Dear colleague,

Pure F₂ held at one temperature and at total pressure $P$ reaches an equilibrium in which the fraction

$$a=\sqrt{\frac{K_p}{K_p+4p}}$$

of its molecules is split into atoms. Half of them are split when $K_p=4p/3$. Below are two derivations of this law, the premises of each, and an evaluation for your source gas at 1 Torr and 900 K.

**Conventions.** The reaction is $\mathrm{F_2\rightleftharpoons 2F}$. The standard pressure is $P^\circ=$ 100000 Pa, and $p=P/P^\circ$ is a pure number. With $p_{\mathrm F}$ and $p_{\mathrm{F_2}}$ the partial pressures divided by $P^\circ$, the equilibrium constant is $K_p=p_{\mathrm F}^2/p_{\mathrm{F_2}}$, also a pure number. The fraction $a$ counts molecules split per molecule originally present. It is therefore also the share of all fluorine nuclei that sit in free atoms, and it differs from the mole fraction of atoms, which is $2a/(1+a)$.

## First route: the minimum of the Gibbs energy

Take a closed portion of gas that began as one mole of F₂. When a fraction $a$ has split, it contains $1-a$ moles of F₂ and $2a$ moles of F, in total $1+a$ moles. In an ideal mixture each species has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(x_ip)$, where $x_i$ is its mole fraction. The Gibbs energy is then

$$\frac{G}{RT}=(1-a)\left[\frac{\mu_{\mathrm{F_2}}^\circ}{RT}+\ln\frac{(1-a)p}{1+a}\right]+2a\left[\frac{\mu_{\mathrm F}^\circ}{RT}+\ln\frac{2ap}{1+a}\right].$$

Differentiate at fixed $T$ and $p$. The derivatives of the two logarithms, weighted by the amounts in front of them, contribute

$$(1-a)\left[-\frac{1}{1-a}-\frac{1}{1+a}\right]+2a\left[\frac1a-\frac{1}{1+a}\right]=1-\frac{(1-a)+2a}{1+a}=0 .$$

What remains comes from the derivatives of the amounts:

$$\frac{1}{RT}\frac{dG}{da}=\frac{\Delta G^\circ}{RT}+2\ln\frac{2ap}{1+a}-\ln\frac{(1-a)p}{1+a}=\frac{\Delta G^\circ}{RT}+\ln\frac{4a^2p}{1-a^2},$$

with $\Delta G^\circ=2\mu_{\mathrm F}^\circ-\mu_{\mathrm{F_2}}^\circ$. A second differentiation gives

$$\frac{1}{RT}\frac{d^2G}{da^2}=\frac2a+\frac{2a}{1-a^2}=\frac{2}{a(1-a^2)}>0 .$$

The slope thus rises steadily from $-\infty$ at $a\to0$ to $+\infty$ at $a\to1$. It vanishes once, and there $G$ has its minimum. Setting the slope to zero, with $K_p=e^{-\Delta G^\circ/RT}$, gives

$$K_p=\frac{4a^2p}{1-a^2}.$$

Multiplying out, $K_p=a^2(K_p+4p)$, and the positive root is the law stated at the start. Putting $a=1/2$ into the last display gives $K_p=4p/3$.

## Second route: a region that exchanges fluorine with a reservoir

Now fix a volume $V$ inside the gas and let fluorine pass freely through its boundary. The surroundings set the temperature $T$ and the chemical potential $\mu$ per fluorine nucleus. No extent of reaction is introduced and nothing is minimised.

Let $V\phi_1$ be the partition function of one atom in the volume, and $V\phi_2$ that of one molecule, both on the same energy scale. A configuration with $N_1$ atoms and $N_2$ molecules holds $N_1+2N_2$ nuclei. With $\lambda=e^{\mu/k_BT}$, the grand partition function of independent particles is

$$\Xi=\sum_{N_1,N_2}\lambda^{N_1+2N_2}\frac{(V\phi_1)^{N_1}}{N_1!}\frac{(V\phi_2)^{N_2}}{N_2!}=\exp\left[V(\lambda\phi_1+\lambda^2\phi_2)\right].$$

Two quantities follow from it. The relation $PV=k_BT\ln\Xi$ gives the pressure,

$$P=k_BT(\lambda\phi_1+\lambda^2\phi_2),$$

and $\lambda\,\partial\ln\Xi/\partial\lambda$ gives the mean number of nuclei, $V(\lambda\phi_1+2\lambda^2\phi_2)$. The first term of that number, $V\lambda\phi_1$, is the mean number of free atoms. The share of nuclei in free atoms is therefore

$$a=\frac{\lambda\phi_1}{\lambda\phi_1+2\lambda^2\phi_2}=\frac{1}{1+y},\qquad y=\frac{2\lambda\phi_2}{\phi_1}.$$

To replace the unknown $\lambda$ by the pressure, insert $\lambda=y\phi_1/(2\phi_2)$:

$$P=k_BT\,\frac{\phi_1^2}{\phi_2}\left(\frac y2+\frac{y^2}{4}\right).$$

Define $K=k_BT\phi_1^2/(\phi_2P^\circ)$. Then $4p/K=2y+y^2$, or $(1+y)^2=1+4p/K$. Since $y>0$, the positive root applies, and

$$a=\frac{1}{1+y}=\frac{1}{\sqrt{1+4p/K}}=\sqrt{\frac{K}{K+4p}} .$$

It remains to identify $K$. The two terms of the pressure are the partial pressures, so $p_{\mathrm F}=k_BT\lambda\phi_1/P^\circ$ and $p_{\mathrm{F_2}}=k_BT\lambda^2\phi_2/P^\circ$. In the ratio $p_{\mathrm F}^2/p_{\mathrm{F_2}}$ the factor $\lambda^2$ cancels and $K$ is left. Hence $K=K_p$. The law of mass action is an outcome of this route, and half dissociation corresponds to $y=1$, that is $4p/K_p=3$.

## What each route assumes

Both routes share three premises:

- The gas is ideal and has one temperature.
- It contains F and F₂ and no other species, so the two partial pressures add up to $p$.
- The reaction has reached equilibrium. Dissociation driven by the electrons of the discharge is left out.

**The first route** assumes in addition the second law in the form of a minimum of $G$ at fixed $T$ and $P$, and a closed portion of gas with a fixed number of nuclei. It needs no picture of the molecule. In return, $\Delta G^\circ$ has to be supplied from outside.

**The second route** assumes the grand canonical distribution, independent particles and Boltzmann counting, which is the division by $N_1!\,N_2!$. It needs no minimum principle and no prior law of mass action. Its partition functions also supply $K_p$ once a model of the atom and the molecule is chosen.

Neither route contains a rate, so neither tells you how long the gas must stay in the source.

## Your source gas, with a model molecule

To get numbers I use a model F₂ with atomic mass $m=$ 19 amu and these assumed parameters:

- dissociation energy from the lowest level, $D_0=$ 1.6 eV
- bond length $r=$ 1.4 Å
- vibrational wavenumber $\tilde\nu=$ 900 cm⁻¹
- a nondegenerate electronic state of the molecule
- an atom with 4 lower states and 2 upper states, the latter higher by $\tilde\nu_e=$ 400 cm⁻¹

The molecule is a rigid rotor and a harmonic oscillator. Energies are counted from free atoms in their lower states. With $\Lambda=h/\sqrt{2\pi mk_BT}$ for the atom, the molecule has thermal wavelength $\Lambda/\sqrt2$, and

$$\phi_1=\frac{g}{\Lambda^3},\qquad \phi_2=\frac{2^{3/2}q_rq_v}{\Lambda^3}\,e^{D_0/k_BT}.$$

Here $g$ is the sum of the atom's electronic Boltzmann factors, each weighted by its number of states. The vibrational factor is $q_v=1/(1-e^{-hc\tilde\nu/k_BT})$. The rotational factor is $q_r=\mathcal I k_BT/\hbar^2$, with $\mathcal I=mr^2/2$; it includes the symmetry number 2 and replaces the sum over levels by an integral. Nuclear-spin factors cancel in $\phi_1^2/\phi_2$ and are omitted. The result is

$$K_p=\frac{k_BT}{P^\circ}\,\frac{g^2}{2^{3/2}\Lambda^3q_rq_v}\,e^{-D_0/k_BT}.$$

At 900 K this model gives $K_p=$ 0.00114, while 1 Torr means $p=$ 0.00133. The two pressures compare as follows:

| Total pressure | $a$ at 900 K | Temperature for $a=1/2$ |
|---|---|---|
| 1 Torr | 0.420 | 918.5 K |
| 100000 Pa | 0.0169 | 1323 K |

So your gas lies somewhat short of half dissociation in this model. Its atoms have a mole fraction of 0.592 and a partial pressure of 0.592 Torr.

These values depend on the assumed $D_0$. Differentiating the law gives $da/d\ln K_p=a(1-a^2)/2$, and $\ln K_p$ falls by $\delta D/k_BT$ when $D_0$ rises by $\delta D$. To first order, an assumed rise of 10 meV lowers $a$ at your conditions by 0.0223.

## What low pressure buys in temperature

Write $d\ln K_p/dT=\Delta h/(k_BT^2)$, with $\Delta h$ the reaction enthalpy per molecule. The factor $k_BT/(\Lambda^3q_r)$ grows as $T^{3/2}$, so the model gives

$$\Delta h=D_0+\tfrac32k_BT+2\varepsilon_e-\varepsilon_v .$$

Here $\varepsilon_e\ge0$ is the mean electronic energy of an atom, and $\varepsilon_v=hc\tilde\nu/(e^{hc\tilde\nu/k_BT}-1)$ is the mean vibrational energy above the lowest level. Because $e^x-1>x$ for $x>0$, $\varepsilon_v<k_BT$, and therefore $\Delta h>D_0$.

Keeping $a$ fixed requires $K_p\propto p$, so the temperature needed obeys

$$\frac{dT}{d\ln p}=\frac{k_BT^2}{\Delta h}>0 .$$

Lower pressure thus lowers the temperature needed. Integrating between pressures $p_1<p_2$, with $\Delta h>D_0$, bounds the gain:

$$\frac1{T_1}-\frac1{T_2}<\frac{k_B}{D_0}\ln\frac{p_2}{p_1}.$$

The bound on the gain in reciprocal temperature grows as the logarithm of the pressure ratio. Between the two rows of the table the pressure falls by a factor of 750, and the half-dissociation temperature falls by 404 K, a factor of 1.44. At a fixed 900 K, the same pressure reduction raises the dissociated fraction by a factor of 24.9.

The comparison of the two pressures, first at equal $a$ and then at equal $T$, is drawn here as the model's dissociated fraction against temperature at 1 Torr and 100000 Pa, with the atomic and molecular parameters held at the values above. Along the horizontal line at $a=1/2$, the low-pressure curve is met at the lower temperature. Along the vertical line at 900 K, it is already close to half dissociation, while the other curve has barely left zero.

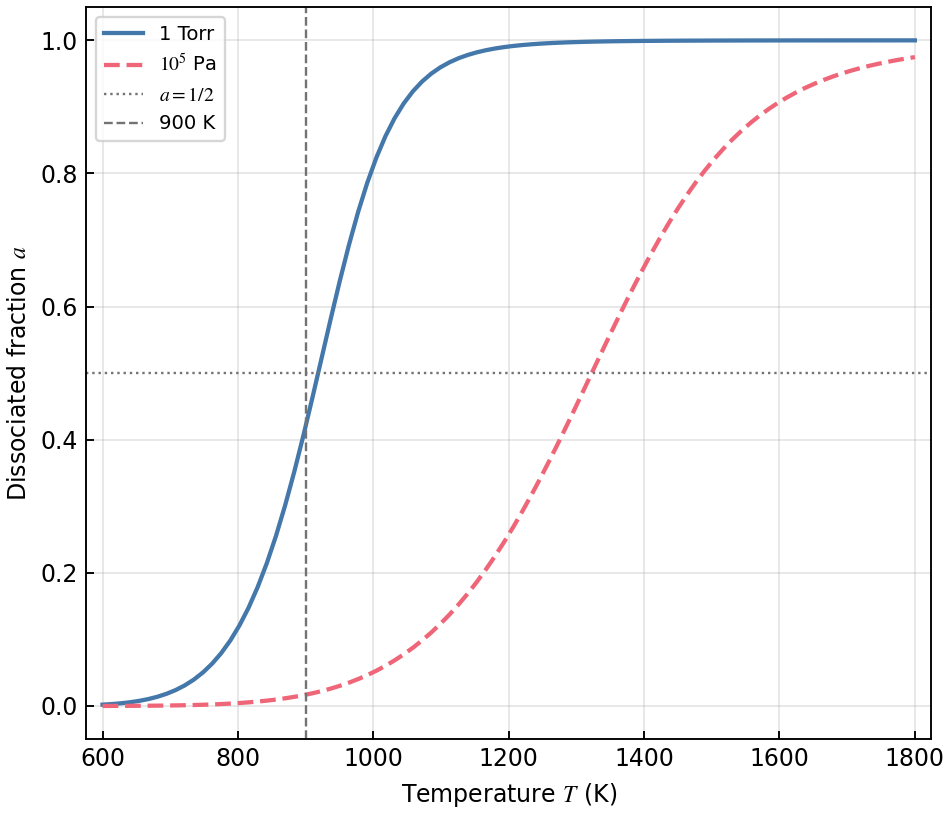

